The magnetic neutron cross-section per ion of a paramagnet with uncorrelated moments, integrated over the energy exchanged with the moments, is
\begin{equation}\label{eq:main}
\frac{\mathrm d\sigma}{\mathrm d\Omega}
=\frac23(\gamma r_0)^2\left[\frac{g f(Q)}{2}\right]^2J(J+1)\,e^{-2W}
=c_0\,\mu_{\mathrm{eff}}^2\,f(Q)^2\,e^{-2W},
\end{equation}
where $\mu_{\mathrm{eff}}=g\sqrt{J(J+1)}$ is the effective moment in Bohr magnetons and $c_0=(\gamma r_0)^2/6$.

\paragraph{Beside the symbols.}
The neutrons are unpolarised and scatter in the first Born approximation, without absorption, from wavevector $\mathbf k$ to $\mathbf k'$. The $z$ axis lies along $\mathbf Q=\mathbf k-\mathbf k'$. The neutron moment is $-\gamma\mu_N\boldsymbol\sigma$, with Pauli matrices $\boldsymbol\sigma$ and the given constant $\gamma$ = 1.913. The ions are identical, each confined to one multiplet $J$ that no applied or crystal field splits. The moment $-g\mu_B\mathbf J$ of an ion is spread over a spherical density with Fourier transform $f(Q)$, $f(0)=1$ (dipole approximation). The ions are held fixed until $e^{-2W}$ is introduced.

\paragraph{Beside $\gamma r_0$: the origin of the length.}
The magnetostatic equations $\mathbf Q\cdot\mathbf B=0$ and $\mathbf Q\times\mathbf H=0$ give $\mathbf B(\mathbf Q)=\mu_0\mathbf M_\perp(\mathbf Q)$, where $\perp$ denotes the part normal to $\mathbf Q$. For an ion at the origin, $\mathbf M(\mathbf Q)=-g\mu_Bf\mathbf J$. The neutron has the energy $\gamma\mu_N\boldsymbol\sigma\cdot\mathbf B$, and the Born amplitude is $-m_n/2\pi\hbar^2$ times its Fourier transform:
\begin{equation}\label{eq:amp}
\hat a=\frac{m_n\mu_0\gamma\mu_N\mu_B}{2\pi\hbar^2}\,g f\,\boldsymbol\sigma\cdot\mathbf J_\perp
=\frac{m_n}{m_p}\,p f\,\boldsymbol\sigma\cdot\mathbf J_\perp ,
\qquad p=\frac{g\gamma r_0}{2}.
\end{equation}
The second form uses $\mu_N=e\hbar/2m_p$ and $\mu_B=e\hbar/2m_e$, which leave the classical electron radius $r_0=\mu_0e^2/4\pi m_e$. Equation~\eqref{eq:main} and all that follows set $m_n/m_p$ to 1; keeping the ratio multiplies each cross-section by 1.0028. With this convention $c_0$ = 0.0484 barn/sr, where 1 barn is $10^{-28}\,\mathrm m^2$.

\paragraph{Beside $2/3$: a model with four states.}
The smallest system is one neutron and one ion with $J=1/2$. With $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$ and $J_\pm=J_x\pm iJ_y$,
\begin{equation}\label{eq:ladder}
\boldsymbol\sigma\cdot\mathbf J_\perp=\sigma_xJ_x+\sigma_yJ_y=\sigma_+J_-+\sigma_-J_+ .
\end{equation}
In the basis $|{\uparrow},+\tfrac12\rangle$, $|{\uparrow},-\tfrac12\rangle$, $|{\downarrow},+\tfrac12\rangle$, $|{\downarrow},-\tfrac12\rangle$, with the neutron spin first,
\begin{equation}\label{eq:four}
\hat a=pf\begin{pmatrix}0&0&0&0\\0&0&1&0\\0&1&0&0\\0&0&0&0\end{pmatrix}.
\end{equation}
The two parallel states do not scatter. The two antiparallel states exchange their spins with amplitude $pf$, so each scattered neutron has had its spin along $\mathbf Q$ reversed. The four states are degenerate and equally probable, hence $k'=k$ and
\begin{equation}\label{eq:half}
\frac{\mathrm d\sigma}{\mathrm d\Omega}=\frac14\operatorname{Tr}\hat a^\dagger\hat a=\frac12\,p^2f^2 .
\end{equation}
This is Eq.~\eqref{eq:main} at $W=0$, because $\tfrac23\cdot\tfrac12\cdot\tfrac32=\tfrac12$. For an assumed $g$ = 2 and $f\to1$ it amounts to 0.145 barn/sr. The factor $2/3$ counts the two components of $\mathbf J$, out of three with equal mean square, that appear in Eq.~\eqref{eq:ladder}.

\paragraph{Beside $J(J+1)$: why it is not $J^2$.}
For any $J$, Eq.~\eqref{eq:ladder} takes $|{\uparrow},m\rangle$ to $|{\downarrow},m+1\rangle$ with squared matrix element $J(J+1)-m(m+1)$. A neutron with spin down gives the same set of values. Averaging over $m$, with $\langle m\rangle=0$ and $\langle m^2\rangle=J(J+1)/3$, yields
\begin{equation}\label{eq:sum}
\frac{1}{2J+1}\sum_{m=-J}^{J}\bigl[J(J+1)-m(m+1)\bigr]=\frac23J(J+1).
\end{equation}
For $J=7/2$ the eight terms are 7, 12, 15, 16, 15, 12, 7 and 0, with mean $21/2$. The cross-section thus measures the operator $\mathbf J^2$, and it is nonzero although $\langle\mathbf J\rangle=0$.

\paragraph{Beside ``integrated'': what is summed.}
For $N$ ions at positions $\mathbf R_l$, define $\mathbf F=\sum_l e^{i\mathbf Q\cdot\mathbf R_l}\mathbf J_l$. The integral over the final neutron energy is taken at fixed $\mathbf Q$, after the flux factor $k'/k$ has been divided out. The neutron spin drops out through $\tfrac12\operatorname{Tr}\sigma_\mu\sigma_\nu=\delta_{\mu\nu}$. With eigenstates $|\lambda\rangle$ of the moments and thermal weights $w_\lambda$, the cross-section per ion is
\begin{equation}\label{eq:closure}
\frac{\mathrm d\sigma}{\mathrm d\Omega}
=\frac{p^2f^2}{N}\sum_{\nu=x,y}\sum_{\lambda,\lambda'}w_\lambda\,|\langle\lambda'|F_\nu|\lambda\rangle|^2
=\frac{p^2f^2}{N}\sum_{\nu=x,y}\langle F_\nu^\dagger F_\nu\rangle .
\end{equation}
The last step is completeness of the final states. For uncorrelated moments the terms with $l\ne l'$ factorise into $\langle J_{l\nu}\rangle\langle J_{l'\nu}\rangle=0$. The $N$ remaining terms each give Eq.~\eqref{eq:sum}, which proves Eq.~\eqref{eq:main} for fixed ions in any arrangement.

\paragraph{Beside ``uncorrelated'': two sites.}
Place two ions at $\pm\mathbf d/2$ and couple them by $\mathcal H=K\,\mathbf J_1\cdot\mathbf J_2$. With $\varphi=\mathbf Q\cdot\mathbf d$,
\begin{equation}\label{eq:F}
\mathbf F=(\mathbf J_1+\mathbf J_2)\cos\frac\varphi2+i(\mathbf J_1-\mathbf J_2)\sin\frac\varphi2 ,
\end{equation}
so $F_\nu^\dagger F_\nu=J_{1\nu}^2+J_{2\nu}^2+2J_{1\nu}J_{2\nu}\cos\varphi$. The thermal state is rotationally invariant in spin space, and each component carries a third of the scalar product. Equation~\eqref{eq:closure} becomes
\begin{equation}\label{eq:pair}
\frac{\mathrm d\sigma}{\mathrm d\Omega}=\frac23p^2f^2\bigl[J(J+1)+C\cos\varphi\bigr],
\qquad C=\langle\mathbf J_1\cdot\mathbf J_2\rangle .
\end{equation}
In the multiplet of total angular momentum $S=0,\dots,2J$, the product $\mathbf J_1\cdot\mathbf J_2$ equals $x_S=\tfrac12S(S+1)-J(J+1)$. With $b=K/k_BT$,
\begin{equation}\label{eq:C}
C=\frac{\sum_S(2S+1)\,x_S\,e^{-bx_S}}{\sum_S(2S+1)\,e^{-bx_S}}
=-\frac b3\,[J(J+1)]^2+O(b^2).
\end{equation}
The expansion follows because, at $b=0$, $\mathbf J_1\cdot\mathbf J_2$ has mean zero and mean square $3[J(J+1)/3]^2$. The pair therefore departs from the uncorrelated result by a fraction of at most $|C|/J(J+1)$, which is $|K|J(J+1)/3k_BT$ to first order.

\paragraph{Beside both words: the elastic line is not enough.}
For $J=1/2$ the pair has a singlet of weight $w_s=1/(1+3e^{-b})$ and, at an energy $K$ relative to it, three triplet states of weight $w_t=w_se^{-b}$ each. The first term of Eq.~\eqref{eq:F} acts within the triplet, where the squares of its two transverse spin components have a total trace of 4. The second term is odd under exchange of the ions and connects singlet and triplet, with $\langle(J_{1\nu}-J_{2\nu})^2\rangle=1$ in the singlet. Per ion and in units of $p^2f^2$, the lines at neutron energy loss $0$, $K$ and $-K$ have the strengths
\begin{equation}\label{eq:lines}
I_0=w_t(1+\cos\varphi),\qquad
I_K=\frac{w_s}{2}(1-\cos\varphi),\qquad
I_{-K}=\frac{w_t}{2}(1-\cos\varphi).
\end{equation}
Their sum is $\tfrac12+\tfrac12(w_t-w_s)\cos\varphi$, which is Eq.~\eqref{eq:pair} with $C=\tfrac34(w_t-w_s)$. As $T\to\infty$ both weights tend to $1/4$ and $C$ vanishes, yet the elastic line remains $(1+\cos\varphi)/4$. The inelastic lines supply $(1-\cos\varphi)/4$, and it takes all three to recover the $1/2$ of Eq.~\eqref{eq:half}.

\paragraph{Beside $e^{-2W}$: phonons are left out of the integral.}
Let the ions have harmonic displacements $\mathbf u$, independent of the moments, whose correlations die out at long times. Let $2W=\langle(\mathbf Q\cdot\mathbf u)^2\rangle=Q^2U$ for each ion. The time correlation of an ion's moment is then multiplied, by Bloch's identity, by
\begin{equation}\label{eq:dw}
\bigl\langle e^{-i\mathbf Q\cdot\mathbf u(0)}e^{i\mathbf Q\cdot\mathbf u(t)}\bigr\rangle
=\exp\bigl[-2W+\langle\mathbf Q\cdot\mathbf u(0)\;\mathbf Q\cdot\mathbf u(t)\rangle\bigr].
\end{equation}
The long-time limit $e^{-2W}$, which is the same for terms between two ions, is the weight of scattering without phonons. This is the factor in Eq.~\eqref{eq:main}. An integral over all energy transfers selects $t=0$, where Eq.~\eqref{eq:dw} equals 1. If the phonon-assisted scattering is included, Eq.~\eqref{eq:main} therefore holds without $e^{-2W}$.

\paragraph{Beside the numbers: a model garnet.}
As a model for the gadolinium ions of an oxide such as Gd$_3$Ga$_5$O$_{12}$ at $T$ = 300 K, assume $J$ = 3.5, $g$ = 2 and $U$ = 0.005 \AA$^2$. Assume also a Gaussian moment density of root-mean-square radius $s$ = 0.5 \AA, so that $f=e^{-Q^2s^2/6}$, and pairs with $d$ = 4 \AA\ and $K$ = 0.01 meV. The values below belong to this model.

The effective moment is $\mu_{\mathrm{eff}}$ = 7.94, and Eq.~\eqref{eq:main} tends to 3.05 barn/sr as $Q\to0$. The eight multiplets in Eq.~\eqref{eq:C} give $C$ = −0.03199, against −0.03198 from the first-order term. For randomly oriented pairs, $\cos\varphi$ in Eq.~\eqref{eq:pair} averages to $\sin(Qd)/Qd$. The last column lists that average, multiplied by $e^{-2W}$.

\begin{center}
\begin{tabular}{ccccc}
$Q$ (\AA$^{-1}$) & $f^2$ & $e^{-2W}$ & Eq.~\eqref{eq:main} (barn/sr) & pairs (barn/sr)\\
\hline
0.5 & 0.979 & 0.999 & 2.9846 & 2.9819\\
1 & 0.920 & 0.995 & 2.7933 & 2.7944\\
2 & 0.717 & 0.980 & 2.1430 & 2.1425\\
4 & 0.264 & 0.923 & 0.7425 & 0.7425
\end{tabular}
\end{center}

At 300 K the pair model agrees with Eq.~\eqref{eq:main} to within 0.203 per cent at every $Q$. At 3 K the same coupling gives $C$ = −3.15, and the cross-section for $Q\to0$ lies 20.0 per cent below the uncorrelated value.

At which $Q$ do the correlations show? The plot compares Eq.~\eqref{eq:main} with the cross-section of randomly oriented pairs at 300 K and 3 K, for $K$ = 0.01 meV, $d$ = 4 \AA\ and the same factor $f^2e^{-2W}$. The warm pairs cannot be told from uncorrelated moments, whereas the cold pairs scatter less below $Q=\pi/d$ = 0.79 \AA$^{-1}$, and beyond it their curve oscillates about Eq.~\eqref{eq:main} with decreasing amplitude.

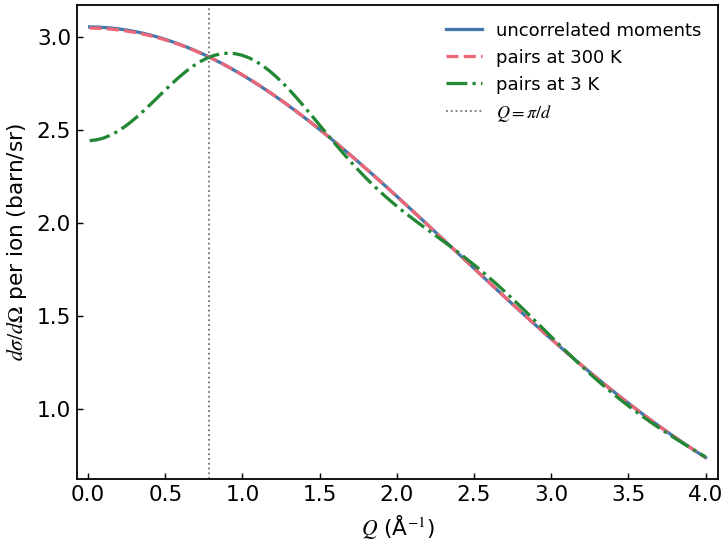

